# Kirkwood–Buff theory of a 1:1 salt solution: limits and scaling

## Definitions

A homogeneous, stable liquid at temperature $T$ and pressure $P$ contains water (w) and a dissociated salt whose ions carry charges $z_ie$, with $z_\pm=\pm1$. Each kind of ion has number density $c$, water has number density $\rho_w$, and $\beta=1/k_BT$. A concentration quoted in mol/L is a number density divided by the Avogadro constant. The Kirkwood–Buff integrals

$$G_{ij}=4\pi\int_0^\infty\left[g_{ij}(r)-1\right]r^2\,dr=G_{ji}$$

are taken over the pair distribution functions of the infinite open system and are assumed to converge. Counting all ions as one species, with subscript $c$, means setting

$$\rho_c=2c,\qquad G_{cc}=\tfrac14\left(G_{++}+2G_{+-}+G_{--}\right),\qquad G_{cw}=\tfrac12\left(G_{+w}+G_{-w}\right).$$

The mean ionic activity $a$ is defined by $\mu_c=\tfrac12(\mu_++\mu_-)=\mu_c^\circ(T,P)+k_BT\ln a$. The partial volume per ion, $v_c$, is half that of a formula unit, and with the partial volume $v_w$ of water it obeys $\rho_cv_c+\rho_wv_w=1$. The isothermal compressibility at fixed composition is $\chi_T$. Four abbreviations are used:

$$\Gamma=\left(\frac{\partial\ln a}{\partial\ln\rho_c}\right)_{T,P},\qquad S=1+\rho_cG_{cc},\qquad \phi=\rho_cv_c,\qquad \delta=\rho_ck_BT\chi_T .$$

In SI units, for a solvent of relative permittivity $\varepsilon$, the Bjerrum length and the inverse Debye length are

$$l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon k_BT},\qquad \kappa=\sqrt{4\pi l_B\rho_c}=\sqrt{8\pi l_Bc}.$$

## Statements

**Neutrality.** If the mean charge surrounding each particle cancels the particle's own charge, then

$$G_{+-}-G_{++}=\frac1c,\qquad G_{++}=G_{--},\qquad G_{+w}=G_{-w}. \tag{1}$$

The three ion–ion integrals therefore follow from one number:

$$G_{+-}=G_{cc}+\frac1{\rho_c}=\frac{S}{\rho_c},\qquad G_{++}=G_{cc}-\frac1{\rho_c}=\frac{S-2}{\rho_c}. \tag{2}$$

**Activity.** Under the same premise, and with no model of the interactions,

$$\Gamma=\frac1{1+\rho_c(G_{cc}-G_{cw})}=\frac{1-\phi}{S-\delta},\qquad G_{cw}=k_BT\chi_T-\frac{v_c}{\Gamma}. \tag{3}$$

**Charged-sphere model.** Let the ions be hard spheres of one diameter $d$ in a dielectric continuum. Let their free energy at fixed water chemical potential consist of the ideal term, the Debye–Hückel charging work and the second virial term of the cores. With $x=\kappa d$,

$$G_{cc}=\frac{C}{1-\rho_cC},\qquad C=\frac{\pi l_B^2}{\kappa(1+x)^2}-\frac{4\pi}{3}d^3 . \tag{4}$$

**Limiting law.** As $c\to0$, with $v_c$ and $\chi_T$ finite,

$$G_{cc}\simeq\frac{\pi l_B^2}{\kappa}=\left(\frac{\pi l_B^3}{8c}\right)^{1/2},\qquad \Gamma\simeq1-\frac{l_B\kappa}{4},\qquad G_{cw}\to k_BT\chi_T-v_c . \tag{5}$$

Three orders in concentration thus occur together: the neutrality terms in Eq. (2) grow as $c^{-1}$, the mean ion–ion integral grows as $c^{-1/2}$, and the ion–water integral stays finite.

**Crossovers.** Put $b=l_B/d$ and $p=3b^2/4$. In the model the Debye length equals the diameter at $c_d=1/(8\pi l_Bd^2)$, and any other concentration is $c=c_dx^2$. The quantity $S$ has one maximum, at $x_m$, and $G_{cc}$ has one zero, at $x_0$:

| Feature | Condition | $p\ll1$ | $p\gg1$ |
|---|---|---|---|
| Maximum of $S$ | $x(1+x)^3/(1-x)=p/2$ | $x_m\simeq p/2-p^2$ | $x_m\simeq1-16/p$ |
| Zero of $G_{cc}$ | $x(1+x)^2=p$ | $x_0\simeq p-2p^2$ | $x_0\simeq p^{1/3}-\tfrac23+\tfrac19p^{-1/3}$ |

The model is stable at all concentrations for $b<b_c$, where $b_c$ = 16.30. For larger $b$ the point $x_m$ remains the minimum of $1/S$ and lies inside an unstable interval.

## Proofs

### Neutrality

The mean excess number of particles $j$ around a particle $i$ is $\rho_jG_{ij}$. Cancellation of the charge around a cation, an anion and a water molecule reads, in turn,

$$1+c\,(G_{++}-G_{+-})=0,\qquad -1+c\,(G_{+-}-G_{--})=0,\qquad c\,(G_{+w}-G_{-w})=0 .$$

These three conditions are Eq. (1). They reduce the definition of $G_{cc}$ to $\tfrac12(G_{++}+G_{+-})$, and Eq. (2) follows because $1/(2c)=1/\rho_c$.

### Activity

At fixed temperature the grand canonical fluctuation formula is

$$d\rho_i=\beta\sum_jB_{ij}\,d\mu_j,\qquad B_{ij}=\rho_i\delta_{ij}+\rho_i\rho_jG_{ij},$$

where $\delta_{ij}$ is the Kronecker symbol. Equation (1) gives $B_{++}=B_{+-}=B_{--}=c^2G_{+-}$ and $B_{+w}=B_{-w}$. The cation and anion rows of the three-species matrix are equal, so its determinant vanishes and it cannot be inverted to give single-ion chemical potentials. The densities respond to the sum $\mu_++\mu_-$ and are independent of the difference. Adding the two ion rows gives

$$d\rho_c=\beta\rho_c\left(S\,d\mu_c+\rho_wG_{cw}\,d\mu_w\right), \tag{6}$$

which is the fluctuation formula of a binary mixture of the species $c$ and w. Three paths through Eq. (6) give the results.

*Fixed pressure.* The Gibbs–Duhem relation gives $\rho_w\,d\mu_w=-\rho_c\,d\mu_c$. Hence $d\ln\rho_c=(S-\rho_cG_{cw})\,d\ln a$, the first form of $\Gamma$ in Eq. (3).

*Fixed composition.* Here $d\mu_j=v_j\,dP$ and $d\rho_c=\rho_c\chi_T\,dP$. With $\rho_wv_w=1-\phi$ this gives

$$k_BT\chi_T=v_cS+(1-\phi)\,G_{cw}. \tag{7}$$

Eliminating $G_{cw}$ between Eq. (7) and $1/\Gamma=S-\rho_cG_{cw}$ gives the second form of $\Gamma$. Eliminating $S$ gives the formula for $G_{cw}$.

*Fixed water chemical potential.* Setting $d\mu_w=0$ gives

$$\frac1S=\rho_c\left(\frac{\partial\beta\mu_c}{\partial\rho_c}\right)_{T,\mu_w}. \tag{8}$$

A free energy written for the ions at fixed $\mu_w$ therefore determines $G_{cc}$. The passage to fixed pressure needs the two further quantities $v_c$ and $\chi_T$.

### The model and its limiting law

Let $\psi$ be the potential around a cation in units of $k_BT/e$. The linearised Poisson–Boltzmann equation $\nabla^2\psi=\kappa^2\psi$ holds for $r>d$. Its decaying solution, with the field at $r=d$ fixed by Gauss's law, is

$$\psi(r)=\frac{l_B\,e^{-\kappa(r-d)}}{(1+x)\,r}.$$

The surrounding cloud contributes $\psi(d)-l_B/d=-l_B\kappa/(1+x)$ at the ion. When all charges are multiplied by $\lambda$, the central charge and $\kappa$ each acquire a factor $\lambda$. The work per volume of raising $\lambda$ from 0 to 1 is given by

$$\beta f_{\rm el}=-\rho_cl_B\kappa\int_0^1\frac{\lambda^2\,d\lambda}{1+\lambda x}=-\frac{\ln(1+x)-x+x^2/2}{4\pi d^3}.$$

The model free energy per volume is then defined by

$$\beta f=\rho_c\left(\ln\frac{\rho_c}{\rho^\circ}-1\right)+\beta f_{\rm el}+\frac{2\pi}{3}d^3\rho_c^2 . \tag{9}$$

The reference density $\rho^\circ$ and the parameters $l_B$ and $d$ are independent of $\rho_c$. Equation (9) is the premise of every model result below. Since $\partial x/\partial\rho_c=x/(2\rho_c)$, one differentiation gives

$$\beta\mu_c=\ln\frac{\rho_c}{\rho^\circ}-\frac{bx}{2(1+x)}+\frac{4\pi}{3}d^3\rho_c ,$$

and a second, inserted in Eq. (8), gives

$$\frac1S=1-u,\qquad u=\frac{bx}{4(1+x)^2}-\frac{x^2}{3b}=\rho_cC . \tag{10}$$

Here $\rho_c=x^2/(4\pi bd^3)$ was used. Solving for $G_{cc}=(S-1)/\rho_c$ yields Eq. (4).

As $c\to0$, both $x$ and $u\simeq bx/4=l_B\kappa/4$ vanish as $c^{1/2}$, so $G_{cc}\simeq\pi l_B^2/\kappa$. The groups $\phi$ and $\delta$ vanish as $c$ and do not enter $\Gamma$ at order $c^{1/2}$. Equation (3) then gives the rest of Eq. (5).

### The same integrals from pair functions

Take $g_{ij}=0$ inside the core and, outside it, the Boltzmann factor expanded to second order:

$$g_{ij}=1-z_iz_j\psi+\tfrac12\psi^2\qquad(r>d). \tag{11}$$

The two integrals needed are

$$4\pi\int_d^\infty\psi\,r^2dr=\frac1{\rho_c},\qquad 4\pi\int_d^\infty\tfrac12\psi^2\,r^2dr=\frac{\pi l_B^2}{\kappa(1+x)^2}.$$

The linear term has opposite signs for like and unlike pairs. It supplies the neutrality terms $\pm1/\rho_c$ of Eq. (2) and cancels from $G_{cc}$. The quadratic term is the same for all pairs. Together with the core contribution $-4\pi d^3/3$ it gives $C$, which is Eq. (4) at lowest order in $\rho_cC$. The positive limiting value of $G_{cc}$ thus arises because the excess of counter-ions outweighs the deficit of co-ions at second order in $\psi$.

## Dimensional analysis

Equations (3) and (4) contain five quantities, $\rho_c$, $l_B$, $d$, $v_c$ and $k_BT\chi_T$, each with the dimension of a power of length. They form four independent dimensionless groups:

| Group | Meaning | Dependence on $c$ at fixed parameters |
|---|---|---|
| $x=\kappa d$ | diameter over screening length | $c^{1/2}$ |
| $b=l_B/d$ | Coulomb energy at contact over $k_BT$ | none |
| $\phi=\rho_cv_c$ | partial volume fraction of the salt | $c$ |
| $\delta=\rho_ck_BT\chi_T$ | ideal ionic pressure times compressibility | $c$ |

The packing fraction of the cores is a derived group, $\eta=\pi\rho_cd^3/6=x^2/(24b)$, and the last term of $u$ in Eq. (10) is $-8\eta$. The ion–ion integrals obey a law of corresponding states:

$$\frac{G_{cc}}{d^3}=\frac{4\pi b}{x^2}\,\frac{u}{1-u}.$$

Two model solutions with equal $x$ and $b$ have equal $G_{cc}/d^3$, whatever their temperature, permittivity and ion size. They also have equal $\Gamma$ if $\phi$ and $\delta$ agree.

For point ions $d$ drops out of Eq. (4), and the single remaining electrostatic group is $bx=l_B\kappa=(4\pi\rho_cl_B^3)^{1/2}$. Dimensional analysis makes $\rho_cG_{cc}$ a function of this group, and Eq. (5) fixes its first term as $l_B\kappa/4$. Because $l_B\propto1/(\varepsilon T)$, the limiting law scales as $G_{cc}\propto(\varepsilon T)^{-3/2}c^{-1/2}$.

## Small and large regimes

### Concentration

For small $x$, Eq. (10) expands as

$$u=\frac{bx}{4}-\left(\frac b2+\frac1{3b}\right)x^2+O(x^3).$$

Inserting this in $\rho_cG_{cc}=u+u^2+\dots$ gives

$$G_{cc}=\frac{\pi l_B^2}{\kappa}\left[1+Kx+O(x^2)\right],\qquad K=\frac b4-2-\frac4{3b^2}. \tag{12}$$

The leading correction to $G_{cc}$ is therefore the constant $\pi l_B^3/4-2\pi l_B^2d-4\pi d^3/3$. Its three terms come from the denominator of Eq. (4), from the exclusion of the cloud from the core, and from the core volume. Each is small beside the limiting term when $x$ is much smaller than all of $4/b$, $1/2$ and $3b^2/4$. Measured in $x$, the dilute regime thus narrows at weak as well as at strong coupling.

At fixed values of $v_c$ and $\chi_T$, Eq. (3) gives the corresponding expansion

$$\Gamma=1-\frac{l_B\kappa}{4}+\rho_c\left(2\pi l_B^2d+\frac{4\pi}{3}d^3-v_c+k_BT\chi_T\right)+O(c^{3/2}).$$

Ion size, partial volume and compressibility all first appear at order $c$.

For large $x$, the expansion of $(1+x)^{-2}$ gives

$$C=-\frac{4\pi}{3}d^3+\frac{\pi l_B^2}{\kappa^3d^2}\left[1-\frac2x+O(x^{-2})\right],\qquad \frac1S=1+8\eta-\frac b{4x}+\frac b{2x^2}+O(x^{-3}).$$

The electrostatic part of $C$ now falls as $c^{-3/2}$ instead of $c^{-1/2}$, and $C$ tends to minus the excluded volume. The two power laws intersect at $x=1$, that is, at $c=c_d$. The large-$x$ regime is compatible with dilute cores, $\eta\ll1$, in the window $1\ll x^2\ll24b$.

### Coupling strength

By Eq. (10), $G_{cc}$ vanishes where $x(1+x)^2=p$. The left side rises monotonically from zero without bound, so there is one root. For small $p$, iterating $x=p-2x^2-\dots$ gives $x_0\simeq p-2p^2$. For large $p$, put $t=p^{1/3}$ and $x=t-\tfrac23+\xi$. The condition becomes $-t/3+3\xi t^2+O(1)=0$, so $\xi\simeq1/(9t)$. At leading order the concentration $c_0=c_dx_0^2$ of the zero is

$$c_0\simeq\frac{9\,l_B^3}{128\pi d^6}\quad(p\ll1),\qquad c_0\simeq\left(\frac34\right)^{2/3}\frac{l_B^{1/3}}{8\pi d^{10/3}}\quad(p\gg1).$$

These forms meet at $p=1$, which places the crossover between weak and strong coupling at $b=2/\sqrt3$.

The minimum of $1/S$ follows from

$$\frac{\partial u}{\partial x}=\frac{b(1-x)}{4(1+x)^3}-\frac{2x}{3b}=0,$$

which is the condition $x(1+x)^3/(1-x)=p/2$. Its left side rises monotonically from zero to infinity on $0<x<1$. There is thus one root, and its concentration $c_m=c_dx_m^2$ lies below $c_d$. For small $p$ the condition reads $x+4x^2+\dots=p/2$, and for large $p$ it reads $8/(1-x)\simeq p/2$. These give the two tabulated expansions of $x_m$. Substituting them in Eq. (10) gives the maximum of $u$:

$$u_m\simeq\frac{3b^3}{64}\left(1-\frac{3b^2}{2}\right)\quad(b\ll1),\qquad u_m=\frac b{16}-\frac1{3b}+O(b^{-3})\quad(b\gg1).$$

At weak coupling $c_m/c_0\to1/4$, while at strong coupling $c_m\to c_d$.

Since $x/(1+x)^2\le1/4$, the bound $u<b/16$ holds at every concentration. For $b\le8$ it gives $S<2$, so that $G_{++}$ is negative by Eq. (2). For $b\le16$ it gives $1/S>0$, which is the condition that $f$ be convex in $\rho_c$.

Because $u$ increases with $b$ at fixed $x$, stability is lost at a single coupling $b_c$, where $u_m=1$. The two-term strong-coupling form of $u_m$ gives $b_c\simeq8+\sqrt{208/3}$, or 16.33. Solving $u=1$ and $\partial u/\partial x=0$ together gives $b_c$ = 16.30 at $x$ = 0.932. On approach to this point $G_{cc}$ diverges and, at fixed $\phi$ and $\delta$, $\Gamma$ tends to zero. The difference $G_{+-}-G_{++}$ remains $1/c$.

### Range of integration

Cut the integrals off at a radius $R>d$, and let $\Delta(R)$ be the truncated value of $c\,(G_{+-}-G_{++})$. The pair functions of Eq. (11) give

$$\Delta(R)=1-\frac{1+\kappa R}{1+x}\,e^{-\kappa(R-d)} .$$

For $\kappa R\ll1$ this is $\kappa^2(R^2-d^2)/2$ at leading order. For $\kappa(R-d)\gg1$ it approaches 1 with the exponential remainder shown. The crossover lies about one Debye length outside the core. The electrostatic part of $C$ accumulates as $1-e^{-2\kappa(R-d)}$, with half that decay length.

At fixed $R$, $\Delta$ vanishes as $l_B\to0$, whereas at any fixed $l_B>0$ it tends to 1 as $R\to\infty$. The two limits do not commute. Equation (1) contains no coupling constant because a weaker coupling spreads the same compensating charge over a larger volume.

### Partial volume and compressibility

For small $\phi$ and $\delta/S$, Eq. (3) gives, to first order,

$$\Gamma\simeq\frac1S\left(1-\phi+\frac{\delta}{S}\right).$$

The derivative at fixed pressure equals the derivative $1/S$ at fixed $\mu_w$ when $v_cS=k_BT\chi_T$. By Eq. (7), this is also where $G_{cw}$ changes sign. For $\phi<1$, the integral $G_{cw}$ is negative on the side where $v_cS$ is the larger term.

Stability bounds $\delta$. Let $\mathbf B$ be the positive definite fluctuation matrix of the binary mixture and $\mathbf v=(v_c,v_w)$. The path at fixed composition gives $(\mathbf B\mathbf v)_i=\rho_ik_BT\chi_T$, and hence $\mathbf v\cdot\mathbf B\mathbf v=k_BT\chi_T$. The Cauchy–Schwarz inequality $(\mathbf B\mathbf v)_c^2\le B_{cc}\,\mathbf v\cdot\mathbf B\mathbf v$, with $B_{cc}=\rho_cS$, then reads $\delta\le S$.

The opposite regime of the volume fraction, $\phi\to1$, is that of vanishing water content, and it is treated without Eq. (9). Suppose that the liquid stays homogeneous and that water obeys Henry's law, $\beta\,d\mu_w\simeq d\rho_w/\rho_w$. The Gibbs–Duhem relation gives $d\ln a\simeq-d\rho_w/\rho_c$. Since $v_c\,d\rho_c+v_w\,d\rho_w=0$ at fixed $T$ and $P$, it follows that $\Gamma\to v_c/v_w$. Equation (3) then gives

$$S\simeq\delta+(1-\phi)\,\frac{v_w}{v_c}.$$

The bound is reached at $\phi=1$, where $1+\rho_cG_{cc}=\rho_ck_BT\chi_T$ is the compressibility equation of the pure liquid salt.

## Numbers for a model of aqueous KCl

The conditions are $c$ = 1 mol/L and $T$ = 298 K. Four model parameters are assumed: a relative permittivity of 78, an ion diameter of 0.3 nm, a partial molar volume of the salt of 30 cm³/mol, and a compressibility of 0.45 GPa⁻¹. All results below belong to this model and are not measured properties of KCl solutions.

The lengths are $l_B$ = 0.719 nm and $1/\kappa$ = 0.303 nm. The volumes are $1/\rho_c$ = 0.830 nm³, $v_c$ = 0.0249 nm³ and $k_BT\chi_T$ = 0.00185 nm³. The groups are $x$ = 0.990, $b$ = 2.40, $\phi$ = 0.0300 and $\delta$ = 0.00223, with $\eta$ = 0.0170. Since $b<8$, the model is stable and has $G_{++}<0$ at every concentration.

| Crossover | Concentration (mol/L) |
|---|---|
| The correction $Kx$ in Eq. (12), with $K$ = −1.63, reaches a tenth in magnitude | 0.00383 |
| $S$ reaches its maximum of 1.11 | 0.185 |
| The Debye length equals the diameter | 1.02 |
| $G_{cc}$ changes sign | 1.10 |

With $p$ = 4.31, the zero lies at $x_0$ = 1.037, and its three-term strong-coupling form gives 1.029. The next table follows from Eqs. (2)–(5), with the same assumed parameters in each row. The integrals are in nm³.

| $c$ (mol/L) | $x$ | $\pi l_B^2/\kappa$ | $G_{cc}$ | $G_{+-}$ | $G_{cw}$ | $\Gamma$ |
|---|---|---|---|---|---|---|
| 0.001 | 0.0313 | 15.6 | 14.8 | 845 | −0.0235 | 0.982 |
| 0.01 | 0.0990 | 4.92 | 4.16 | 87.2 | −0.0243 | 0.952 |
| 0.1 | 0.313 | 1.56 | 0.873 | 9.18 | −0.0258 | 0.902 |
| 1 | 0.990 | 0.492 | 0.0114 | 0.842 | −0.0241 | 0.959 |

At 1 mol/L the solution lies between $c_m$ and $c_0$ and close to $c_d$, so it is in neither the small-$x$ nor the large-$x$ regime. The limiting law exceeds the model's $G_{cc}$ by a factor of 43. Two effects produce this factor. The divisor $(1+x)^2$ reduces the electrostatic term to 0.124 nm³, and the excluded volume of 0.113 nm³ then cancels most of what remains.

The neutrality terms dominate $G_{+-}$ and $G_{++}$, the latter being −0.819 nm³. The truncated neutrality sum $\Delta$ reaches 0.99 at $R$ = 2.12 nm. In the denominator of Eq. (3), the ion–water term $-\rho_cG_{cw}$ = 0.0291 is larger than the ion–ion term $\rho_cG_{cc}$ = 0.0137. Since both terms are positive, $\Gamma$ = 0.959 lies further from unity than the derivative at fixed water chemical potential, $1/S$ = 0.986.

The near cancellation makes the sign of $G_{cc}$ sensitive to the assumed diameter. At fixed concentration,

$$\frac{\partial C}{\partial d}=-\frac{2\pi l_B^2}{(1+x)^3}-4\pi d^2<0,$$

and $C$ passes through zero at $d$ = 0.307 nm. A second assumed diameter of 0.35 nm gives $G_{cc}$ = −0.0676 nm³ and $\Gamma$ = 1.06, which reverses the signs of both $G_{cc}$ and $\Gamma-1$. For either diameter the difference $G_{+-}-G_{++}$ is fixed by Eq. (1) at 1.66 nm³.

How far in concentration does the limiting law describe the mean ion–ion integral? The plot compares $\rho_cG_{cc}=S-1$ from Eq. (4), for both assumed diameters at $T$ = 298 K and $\varepsilon$ = 78, with the limiting value $l_B\kappa/4$, which the model follows only at high dilution: for $d$ = 0.3 nm it is already about a tenth lower near 0.004 mol/L. While the limiting law keeps rising, the curve for this diameter peaks at $c_m$ = 0.185 mol/L and changes sign at $c_0$ = 1.10 mol/L, and the larger diameter moves both features to lower concentration.

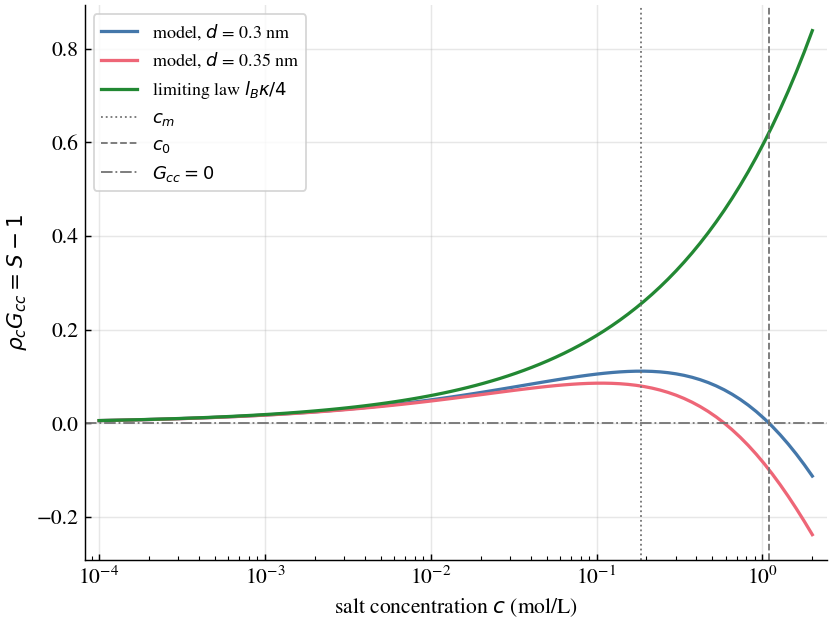

